\section*{Saturation voltage of a source-gated transistor}

\subsection*{1. Structure, conventions and premises}

An n-channel thin-film transistor has its source metal and its gate on opposite faces of the film. Under the source, the coordinate $x$ runs from the metal ($x=0$) through a semiconductor of thickness $t_s$ and then through an insulator of thickness $t_i$ to the gate. The permittivities are $\varepsilon_s$ and $\varepsilon_i$. The capacitances per unit area are
\begin{equation}
C_s=\frac{\varepsilon_s}{t_s},\qquad C_i=\frac{\varepsilon_i}{t_i}.
\label{eq:caps}
\end{equation}

Voltages are referred to the source, $q>0$ is the elementary charge, and $\phi$ is the electrostatic potential with $\phi(0)=0$ in the semiconductor at the source metal. With energies measured from the source Fermi level, the conduction band edge is
\begin{equation}
E_C(x)=q\Phi_B-q\phi(x),
\label{eq:band}
\end{equation}
where $q\Phi_B$ is the source barrier height.

Premises:
\begin{enumerate}
\item The electrostatics under the drain-side edge of the source is one-dimensional. This edge section supplies the current.
\item The semiconductor contains a uniform density $N$ of positive fixed charge. Where it is depleted, the charge of the electrons crossing it is neglected.
\item Accumulated electrons form a sheet at $x=t_s$, of charge $-Q_n$ per unit area with $Q_n\ge 0$. Where the sheet exists, $E_C$ lies $q\zeta$ above the electron quasi-Fermi level, with $\zeta$ constant and equal to its value in the neutral semiconductor.
\item The barrier height is constant. At fixed temperature, the current injected by the source depends on the electric field at the metal alone.
\item The channel between the source edge and the drain has no voltage drop until the sheet under the source edge vanishes. Until then the channel potential $V$ at that edge equals $V_D$.
\item When the sheet under the source edge vanishes, the semiconductor there is depleted through its whole thickness. Section 6 turns this premise into a condition on the gate voltage.
\end{enumerate}

\subsection*{2. Potential at the sheet}

At channel potential $V$ the electron quasi-Fermi level in the sheet is $-qV$. Premise 3 gives $E_C(t_s)+qV=q\zeta$. With \eqref{eq:band}, the potential $u=\phi(t_s)$ is
\begin{equation}
u=V+V_{bi},\qquad V_{bi}=\Phi_B-\zeta .
\label{eq:u}
\end{equation}

\subsection*{3. Depleted semiconductor under the source}

Poisson's equation is $\phi''=-qN/\varepsilon_s$, with $\phi(0)=0$ and $\phi(t_s)=u$. Two integrations give
\begin{equation}
\phi(x)=\frac{u\,x}{t_s}+\frac{qN}{2\varepsilon_s}\,x\,(t_s-x).
\label{eq:phi}
\end{equation}
Define
\begin{equation}
V_P=\frac{qNt_s^2}{2\varepsilon_s}.
\label{eq:vp}
\end{equation}
Differentiation of \eqref{eq:phi} at the two faces then gives
\begin{equation}
\phi'(0)=\frac{u+V_P}{t_s},\qquad
\phi'(t_s^-)=\frac{u-V_P}{t_s}.
\label{eq:slopes}
\end{equation}

\subsection*{4. Sheet charge and threshold voltage}

The potential at the gate face of the insulator is $V_G+V_0$, where the offset $V_0$ is taken as independent of the applied voltages. The insulator is free of charge, so its potential gradient is $(V_G+V_0-u)/t_i$. Let $Q_f$ be a fixed interface charge per unit area.

Gauss's law at $x=t_s$, with displacement $D=-\varepsilon\phi'$, reads $D(t_s^+)-D(t_s^-)=Q_f-Q_n$. Under the source, \eqref{eq:slopes} gives
\begin{equation}
Q_n=C_i(V_G+V_0-u)+Q_f-C_s(u-V_P).
\label{eq:gauss}
\end{equation}

Beside the source the semiconductor has no metal on it. Take it as neutral above the sheet, so that $D(t_s^-)=0$. Equation \eqref{eq:u} holds there too, and Gauss's law gives
\begin{equation}
Q_n^{\rm ch}=C_i(V_G+V_0-V-V_{bi})+Q_f=C_i(V_G-V_T-V),
\label{eq:channel}
\end{equation}
\begin{equation}
V_T=V_{bi}-V_0-\frac{Q_f}{C_i}.
\label{eq:vt}
\end{equation}
Thus $V_T$ is the gate voltage at which the sheet beside the source vanishes for $V=0$. Eliminating $V_0$ and $Q_f$ from \eqref{eq:gauss} with \eqref{eq:vt}, and $u$ with \eqref{eq:u}, gives
\begin{equation}
Q_n=C_i(V_G-V_T-V)-C_s(V+V_{bi}-V_P).
\label{eq:qn}
\end{equation}

\subsection*{5. Source pinch-off}

The right side of \eqref{eq:qn} falls linearly with $V$, with slope $-(C_i+C_s)$. It has one zero, at which $V=V_D=V_{D{\rm sat}}$ by premise 5:
\begin{equation}
(C_i+C_s)V_{D{\rm sat}}=C_i(V_G-V_T)+C_s(V_P-V_{bi}).
\end{equation}
Hence
\begin{equation}
\boxed{V_{D{\rm sat}}=\frac{C_i}{C_i+C_s}(V_G-V_T)+K,\qquad
K=\frac{C_s}{C_i+C_s}(V_P-V_{bi})}
\label{eq:result}
\end{equation}
The constant $K$ does not depend on $V_G$. It is negative when $V_{bi}>V_P$.

\emph{Why the current saturates.} For $V_D>V_{D{\rm sat}}$, \eqref{eq:qn} would require $Q_n<0$, which premise 3 excludes. The sheet under the source edge is therefore absent, and \eqref{eq:u} no longer fixes $u$. Instead, Gauss's law \eqref{eq:gauss} with $Q_n=0$ fixes it:
\begin{equation}
u=\frac{C_i(V_G-V_T+V_{bi})+C_sV_P}{C_i+C_s}=V_{D{\rm sat}}+V_{bi}.
\label{eq:usat}
\end{equation}
This value contains no $V_D$. By \eqref{eq:slopes} the field at the source metal is then independent of $V_D$, and by premise 4 so is the current.

\subsection*{6. Condition for full depletion}

A depletion layer that ends inside the semiconductor at depth $w<t_s$ has zero field at $w$ and drops the whole of $u$:
\begin{equation}
u=\int_0^w\frac{qN}{\varepsilon_s}\,x\,dx=\frac{qNw^2}{2\varepsilon_s}.
\end{equation}
The layer reaches the insulator when $w=t_s$, which is $u=V_P$. Full depletion at pinch-off thus requires $V_{D{\rm sat}}+V_{bi}\ge V_P$. Inserting \eqref{eq:usat} and multiplying by $C_i+C_s$ leaves
\begin{equation}
V_G-V_T\ge V_P-V_{bi}.
\label{eq:cond}
\end{equation}

\subsection*{7. Comparison with an ordinary transistor}

In an ordinary transistor the source drops no voltage, and the sheet vanishes first at the drain end. Equation \eqref{eq:channel} with $V=V_D$ then gives $V_{D{\rm sat}}^{\rm ord}=V_G-V_T$, of unit slope against $V_G$. For source pinch-off, \eqref{eq:result} gives
\begin{equation}
\frac{dV_{D{\rm sat}}}{dV_G}=\frac{C_i}{C_i+C_s}
=\frac{1}{1+\varepsilon_s t_i/(\varepsilon_i t_s)}<1 .
\label{eq:slope}
\end{equation}
The two saturation voltages differ by
\begin{equation}
V_{D{\rm sat}}^{\rm ord}-V_{D{\rm sat}}
=\frac{C_s}{C_i+C_s}\,(V_G-V_T+V_{bi}-V_P).
\label{eq:diff}
\end{equation}
By \eqref{eq:cond} this is not negative. When \eqref{eq:cond} holds as a strict inequality, the sheet under the source edge vanishes while the channel beside it still carries the charge $C_i(V_G-V_T-V_{D{\rm sat}})>0$. At equality the two voltages coincide.

\subsection*{8. Numerical illustration}

Consider a model amorphous silicon source-gated transistor with 300 nm of silicon nitride, at $V_G=$ 12 V. The assumed parameters are:
\begin{itemize}
\item semiconductor thickness 100 nm;
\item relative permittivities 12 for the semiconductor and 7 for the nitride;
\item fixed charge density 10¹⁶ cm$^{-3}$;
\item $\Phi_B=$ 0.8 V and $\zeta=$ 0.3 V;
\item $V_T=$ 2 V.
\end{itemize}

\emph{Capacitances}, from \eqref{eq:caps}: $C_i=$ 2.07 × 10⁻⁴ F\,m$^{-2}$ and $C_s=$ 0.00106 F\,m$^{-2}$.

\emph{Slope}, from \eqref{eq:slope}: 0.163. Raising $V_G$ by 1 V raises $V_{D{\rm sat}}$ by 0.163 V.

\emph{Constant.} Equation \eqref{eq:u} gives $V_{bi}=$ 0.500 V and \eqref{eq:vp} gives $V_P=$ 0.0754 V. Since $V_P<V_{bi}$, condition \eqref{eq:cond} is met for every $V_G\ge V_T$. The constant is $K=$ −0.355 V.

\emph{Saturation voltage}, from \eqref{eq:result}:
\begin{equation}
V_{D{\rm sat}}=0.163\times 10\ {\rm V}+(-0.355\ {\rm V})=1.27\ {\rm V}.
\end{equation}
An ordinary transistor with the same $V_G$ and $V_T$ has $V_{D{\rm sat}}^{\rm ord}=$ 10 V. Both voltages are results of the model with the assumed parameters.

The saturation voltage of the source-gated transistor rises far more slowly with $V_G$ than that of the ordinary one, so the gap between the two straight lines widens as $V_G$ increases. Plotted are \eqref{eq:result} and $V_{D{\rm sat}}^{\rm ord}=V_G-V_T$ against $V_G$, with the nitride thickness fixed at 300 nm, the semiconductor thickness at 100 nm, $V_T$ at 2 V, and the other parameters at the values listed above.

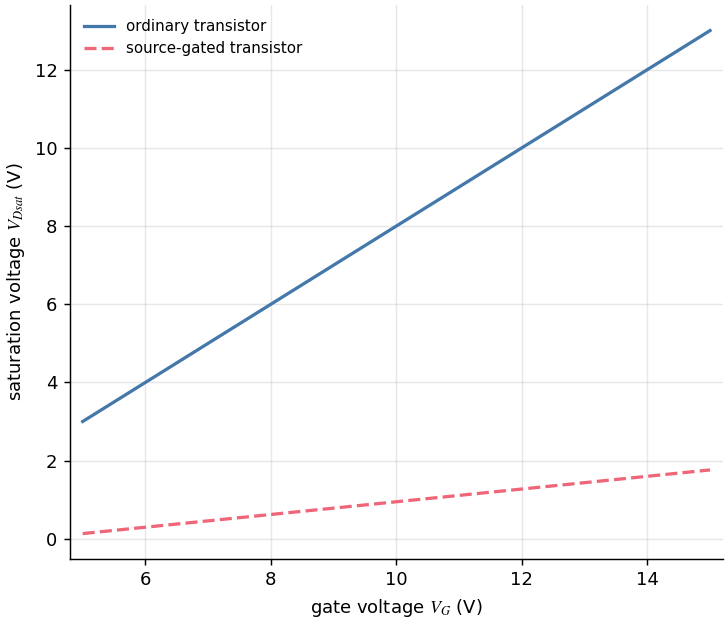

